# Thermophoretic drift of a particle much smaller than the mean free path

**Student:** Gas above a heated wafer can be at rest and at uniform pressure. A particle in it should then feel equal pushes from all sides. Why would it drift?

**Lecturer:** Equal pressure means equal momentum flux in the gas. The force on a small sphere weights molecular speeds differently, and a heat flux makes that difference visible. The claim to prove is

$$\mathbf V=-\frac{3\,\nu\,\nabla T}{4T\,(1+\pi s/8)} ,$$

where $\mathbf V$ is the mean particle velocity relative to the gas, $\nu$ the kinematic viscosity, $T$ the gas temperature and $s$ the fraction of molecules reflected diffusely.

**Student:** Under which premises?

**Lecturer:** These six.

1. The gas is one species of molecules of mass $m$ that carry translational energy only and collide elastically through a central force. It is dilute, at rest, and has uniform pressure $p=nk_BT$, with $n$ the number density.
2. The particle is a sphere of radius $R\ll\lambda$, with $\lambda$ the mean free path. Molecules that leave it do not alter the distribution of those that arrive.
3. Each arriving molecule is reflected specularly with probability $1-s$ and diffusely with probability $s$, whatever its velocity. Diffuse molecules leave with the flux distribution of a Maxwellian at the local surface temperature, at rest relative to the particle.
4. The surface temperature is uniform. We shall relax this later.
5. The particle is much heavier than a molecule, so its speed is small compared with molecular speeds. We keep terms linear in $\mathbf V$ and $\nabla T$.
6. No other force acts, and the particle exchanges energy with the gas molecules alone. Its mean velocity and its temperature are steady.

## The molecules that arrive

**Student:** If the gas is at rest, I would use a Maxwellian at the local temperature.

**Lecturer:** That Maxwellian carries no heat, so it cannot describe this gas. At uniform pressure the local Maxwellian $f_0$ depends on position through

$$\ln f_0=\text{const}-\frac52\ln T-\frac{mc^2}{2k_BT},$$

with $\mathbf c$ the molecular velocity. Free streaming therefore produces the term

$$\mathbf c\cdot\nabla f_0=f_0\left(\xi^2-\frac52\right)\frac{\mathbf c\cdot\nabla T}{T},\qquad \xi^2=\frac{mc^2}{2k_BT}.$$

Collisions must balance it. The first Chapman–Enskog approximation, with one Sonine term, takes the correction to $f_0$ proportional to this source:

$$f=f_0\left[1+\frac{2m}{5pk_BT}\left(\xi^2-\frac52\right)\mathbf q\cdot\mathbf c\right].$$

**Student:** Where does the prefactor come from?

**Lecturer:** From requiring that $\mathbf q$ be the heat flux. Let angle brackets denote an average over $f_0/n$. Then $\langle\xi^4\rangle=15/4$ and $\langle\xi^6\rangle=105/8$, so

$$\left\langle \xi^4\left(\xi^2-\frac52\right)\right\rangle=\frac{15}{4}.$$

An average over directions replaces $c_ic_j$ by $c^2\delta_{ij}/3$. The heat flux is then

$$\int\frac{mc^2}{2}\,\mathbf c f\,d^3c
=n\,\frac{2m}{5pk_BT}\,\frac{k_BT}{3}\,\frac{2k_BT}{m}\,\frac{15}{4}\,\mathbf q=\mathbf q .$$

The same approximation relates the heat flux to the viscosity $\eta$:

$$\mathbf q=-\frac{15}{4}\frac{k_B}{m}\,\eta\,\nabla T .$$

I take this Chapman–Enskog relation as part of the premises.

**Student:** You evaluate $f$ at the particle's centre. The temperature differs across the particle too.

**Lecturer:** Compare the two effects. Define $\lambda=2\eta/(\rho\bar c)$, with $\rho=mn$ and $\bar c=\sqrt{8k_BT/(\pi m)}$. Then $\eta\bar c/p=4\lambda/\pi$. At speed $\bar c$ the coefficient in front of $(\xi^2-5/2)$ is at most $(6/\pi)\lambda|\nabla T|/T$. The relative change of temperature over one radius is $R|\nabla T|/T$. Their ratio is of order $R/\lambda$, which premise 2 makes small.

Now go to the particle's frame, where a molecule has velocity $\mathbf g=\mathbf c-\mathbf V$. Expanding the Maxwellian to first order in $\mathbf V$ gives

$$f=f_0(g)\left[1-\frac{m}{k_BT}\,\mathbf g\cdot\mathbf V+\frac{2m}{5pk_BT}\left(\xi^2-\frac52\right)\mathbf q\cdot\mathbf g\right],\qquad \xi^2=\frac{mg^2}{2k_BT}.$$

Replacing $\mathbf c$ by $\mathbf g$ in the last term changes it by the product of $\mathbf V$ and $\mathbf q$, which premise 5 drops.

## The momentum they bring

**Lecturer:** Molecules of velocity $\mathbf g$ form a beam. The sphere presents the area $\pi R^2$ to it, so the arriving momentum per unit time is

$$\mathbf F_{\rm in}=\pi R^2m\int g\,\mathbf g\,f\,d^3g .$$

**Student:** A specularly reflected molecule bounces back. Surely it transfers twice its momentum.

**Lecturer:** It does so in a head-on collision. A beam also strikes the sides of the sphere. Let $\alpha$ be the angle between the local normal and the reversed beam direction. The deflection angle is $\pi-2\alpha$, and the fraction of the beam between $\alpha$ and $\alpha+d\alpha$ is $2\sin\alpha\cos\alpha\,d\alpha$. The mean forward component of the outgoing direction is

$$\int_0^{\pi/2}\cos(\pi-2\alpha)\,2\sin\alpha\cos\alpha\,d\alpha=0 .$$

The sideways components cancel by symmetry about the beam. Specular molecules therefore carry away zero net momentum, and their force equals what they brought.

**Student:** Then the two terms of $f$ can be integrated separately.

**Lecturer:** Yes. We need

$$\langle\xi^3\rangle=\frac{4}{\sqrt\pi},\qquad \langle\xi^5\rangle=\frac{12}{\sqrt\pi},\qquad
\left\langle\xi^3\left(\xi^2-\frac52\right)\right\rangle=\frac{2}{\sqrt\pi}.$$

The velocity term gives

$$\mathbf F_{\rm in}^{(V)}=-\frac{\pi R^2m^2n}{3k_BT}\left(\frac{2k_BT}{m}\right)^{3/2}\frac{4}{\sqrt\pi}\,\mathbf V
=-\frac83\,C\,p\,\mathbf V,\qquad C=R^2\sqrt{\frac{2\pi m}{k_BT}} .$$

The heat-flux term gives

$$\mathbf F_{\rm in}^{(q)}=\frac{2\pi R^2m^2n}{15pk_BT}\left(\frac{2k_BT}{m}\right)^{3/2}\frac{2}{\sqrt\pi}\,\mathbf q
=\frac{8}{15}\,C\,\mathbf q .$$

This answers your first question. The mass flux contains $\langle\xi^2(\xi^2-5/2)\rangle$, which is zero. The force contains one more power of speed, because fast molecules strike more often, and that average is positive. The push is along the heat flux.

## The recoil of diffuse molecules

**Student:** Diffuse molecules forget where they came from. I would say their recoil cancels.

**Lecturer:** Their directions are forgotten, but their number is not. Let $\hat{\mathbf u}$ be the outward normal and let a subscript $u$ denote a component along it. The arriving number flux is

$$J(\hat{\mathbf u})=\int_{g_u<0}|g_u|f\,d^3g=J_0+\frac{nV_u}{2},\qquad J_0=\frac{p}{\sqrt{2\pi mk_BT}} .$$

For the velocity term, the integral over arriving molecules is half of the full one, since its integrand is even in $\mathbf g$: that is $\tfrac12(m/k_BT)\,n\langle g_u^2\rangle V_u=nV_u/2$. For the heat-flux term, half of the full integral is zero, by the vanishing average just used.

**Student:** So the front of a moving particle emits more molecules than the back, while the heat flux makes no such difference.

**Lecturer:** Correct, and this is how $s$ enters the drag. The mean normal speed of emitted molecules, weighted by flux, is

$$w=\frac{\int_0^\infty x^2e^{-mx^2/2k_BT_w}dx}{\int_0^\infty x\,e^{-mx^2/2k_BT_w}dx}=\sqrt{\frac{\pi k_BT_w}{2m}},$$

where $T_w$ is the surface temperature. Tangential velocities average to zero.

**Student:** Why should $T_w$ equal the gas temperature?

**Lecturer:** For $s>0$, use the energy balance of the whole surface. A Maxwellian flux carries the mean energy $2k_BT$ per molecule. The terms linear in $\mathbf V$ and $\mathbf q$ are proportional to a component along $\hat{\mathbf u}$, so they vanish over the full sphere. Since the particle exchanges energy with the gas molecules alone, steady energy balance then gives $2k_BT_wJ_0=2k_BTJ_0$, hence $T_w=T$.

With $\oint\hat{\mathbf u}\,(\hat{\mathbf u}\cdot\mathbf V)\,dA=(4\pi R^2/3)\mathbf V$, the recoil force is

$$\mathbf F_{\rm rec}=-s\,m\,w\oint J\,\hat{\mathbf u}\,dA
=-s\,m\sqrt{\frac{\pi k_BT}{2m}}\;\frac n2\;\frac{4\pi R^2}{3}\,\mathbf V
=-\frac{\pi s}{3}\,C\,p\,\mathbf V .$$

The total force follows:

$$\mathbf F=C\left[\frac{8}{15}\,\mathbf q-\frac83\left(1+\frac{\pi s}{8}\right)p\,\mathbf V\right].$$

## The drift velocity

**Student:** Setting the force to zero removes $C$, and the radius with it.

**Lecturer:** Exactly that step makes the velocity independent of size. Both the thermal push and the drag scale as $R^2$, and

$$\mathbf V=\frac{\mathbf q}{5p\,(1+\pi s/8)} .$$

Insert the heat flux and use $p=\rho k_BT/m$ and $\nu=\eta/\rho$:

$$\mathbf V=-\frac{15}{4}\frac{k_B\eta}{m}\,\frac{m}{5\rho k_BT}\,\frac{\nabla T}{1+\pi s/8}
=-\frac{3\,\nu\,\nabla T}{4T\,(1+\pi s/8)} .$$

The minus sign means drift toward colder gas.

## Does the particle's conductivity matter?

**Student:** You assumed a uniform surface temperature. The side facing the hot gas receives more energy. In a poor conductor it would warm up, and its diffuse molecules would leave faster.

**Lecturer:** Your objection is right, so we calculate the effect. Let the surface temperature be $T+\tau(\hat{\mathbf u})$, with $\tau$ of first order. The arriving energy flux is

$$\int_{g_u<0}|g_u|\frac{mg^2}{2}f\,d^3g=2k_BTJ_0+\frac54\,pV_u-\frac12\,q_u .$$

The last term is half of the heat flux, again because the integrand is even. The velocity term uses $\langle g_u^2\,mg^2/2\rangle=5(k_BT)^2/(2m)$. If all molecules were re-emitted diffusely, the departing energy flux would be

$$2k_B(T+\tau)J=2k_BTJ_0+pV_u+2k_BJ_0\tau .$$

Specular reflection leaves the energy unchanged in the particle's frame, so the fraction $s$ alone exchanges energy.

**Student:** And the difference must be conducted through the particle.

**Lecturer:** Let $\kappa_p$ be its thermal conductivity. Steady conduction obeys Laplace's equation. A surface temperature proportional to a component of $\hat{\mathbf u}$ continues inward as a linear function of position, so the inward conducted flux at the surface is $\kappa_p\tau/R$. The balance is

$$s\left(\frac{pV_u}{4}-\frac{q_u}{2}-2k_BJ_0\tau\right)=\frac{\kappa_p\tau}{R}.$$

Its solution is

$$\tau=\frac{B}{2k_BJ_0}\left(\frac{pV_u}{4}-\frac{q_u}{2}\right),\qquad
B=\frac{b}{1+b},\qquad b=\frac{2sk_BJ_0R}{\kappa_p}.$$

Since $w\propto\sqrt{T_w}$, the emission speed changes by $w\tau/(2T)$. The additional recoil force is

$$\Delta\mathbf F=-s\,m\,w\,\frac{J_0}{2T}\oint\tau\,\hat{\mathbf u}\,dA
=\pi sB\,C\left(\frac{\mathbf q}{12}-\frac{p\mathbf V}{24}\right).$$

Adding it to $\mathbf F$ and setting the sum to zero yields

$$\mathbf V=-\frac{3\nu\nabla T}{4T}\;
\frac{1+5\pi sB/32}{1+\pi s/8+\pi sB/64}.$$

**Student:** So conductivity and size do come back through $B$.

**Lecturer:** They enter it through the ratio $R/\kappa_p$ in $b$. For $b\ll1$, conduction evens out the surface temperature and $B$ tends to zero. The earlier formula follows, and at fixed $s$ and fixed gas state the velocity depends on neither $R$ nor $\kappa_p$. The formula for a uniform surface temperature therefore applies when $2sk_BJ_0R\ll\kappa_p$.

## A particle above a heated wafer

**Student:** Let me try a silica particle of diameter 10 nm in air at 1 atm, above a heated wafer. Suppose the gas around it is at 350 K and cools by 10 K per millimetre of height.

**Lecturer:** We represent air by the model gas of premise 1. Its assumed molecular mass is 29 amu and its assumed viscosity is 2.1 × 10⁻⁵ kg m$^{-1}$ s$^{-1}$. For the particle we assume $s=$ 0.9 and $\kappa_p=$ 1 W m$^{-1}$ K$^{-1}$. The results belong to this model.

**Student:** First the conditions. The density $\rho=mp/(k_BT)$ is 1.01 kg m$^{-3}$, and the mean free path is 82.3 nm. The radius is less than a tenth of that. The conduction parameter is $b=$ 3.29 × 10⁻⁴.

**Lecturer:** Both ratios are small, so use the formula for a uniform surface temperature.

**Student:** The kinematic viscosity is $\nu=\eta/\rho=$ 2.08 × 10⁻⁵ m$^2$ s$^{-1}$. With height $z$ measured upward from the wafer, $dT/dz$ is negative, so

$$V_z=\frac{3\nu\,|dT/dz|}{4T(1+\pi s/8)}$$

is positive. Its value is 0.329 mm s$^{-1}$: the particle drifts up, away from the wafer.

**Lecturer:** Now test your objection about conductivity with the longer formula.

**Student:** Including $B$ raises the velocity by 0.013 percent. For this model particle, the uniform surface temperature is justified by the calculation.

The drift velocity from the longer formula stays on the value for a uniform surface temperature while $b\ll1$, climbs around $b=1$ and levels off at a higher value. It is plotted against $b$, varied through $\kappa_p$, with the particle's diameter of 10 nm, $s=$ 0.9 and the gas at 350 K, 1 atm and 10 K per millimetre held fixed. The marked value of $b$ for the silica particle lies on the lower flat part.

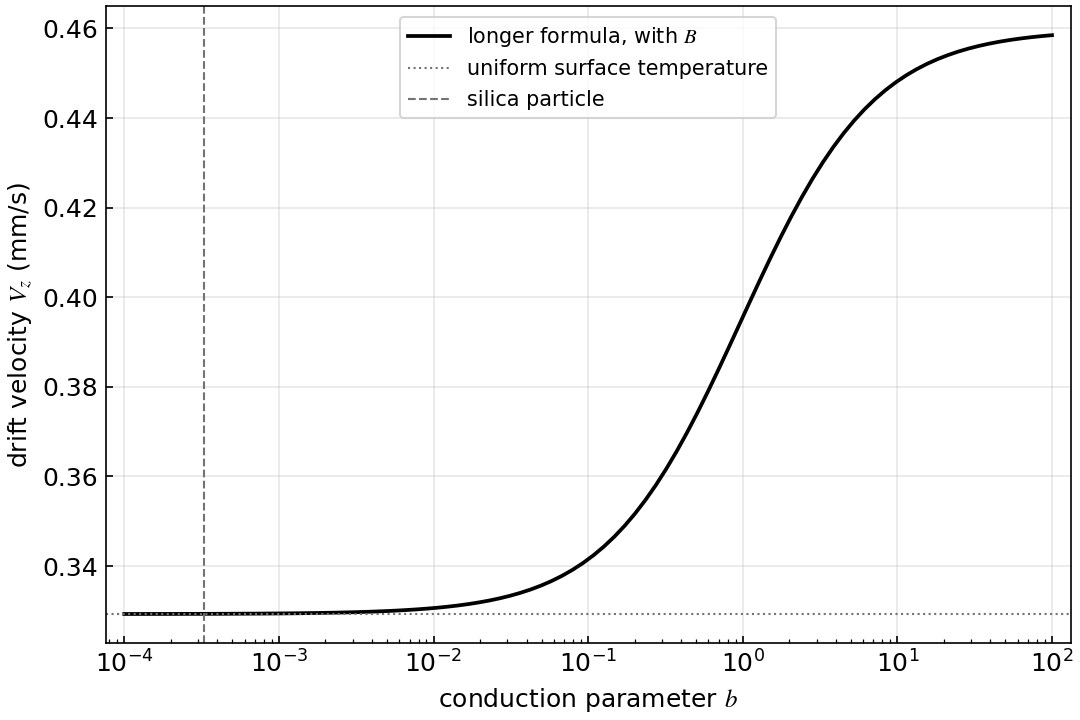

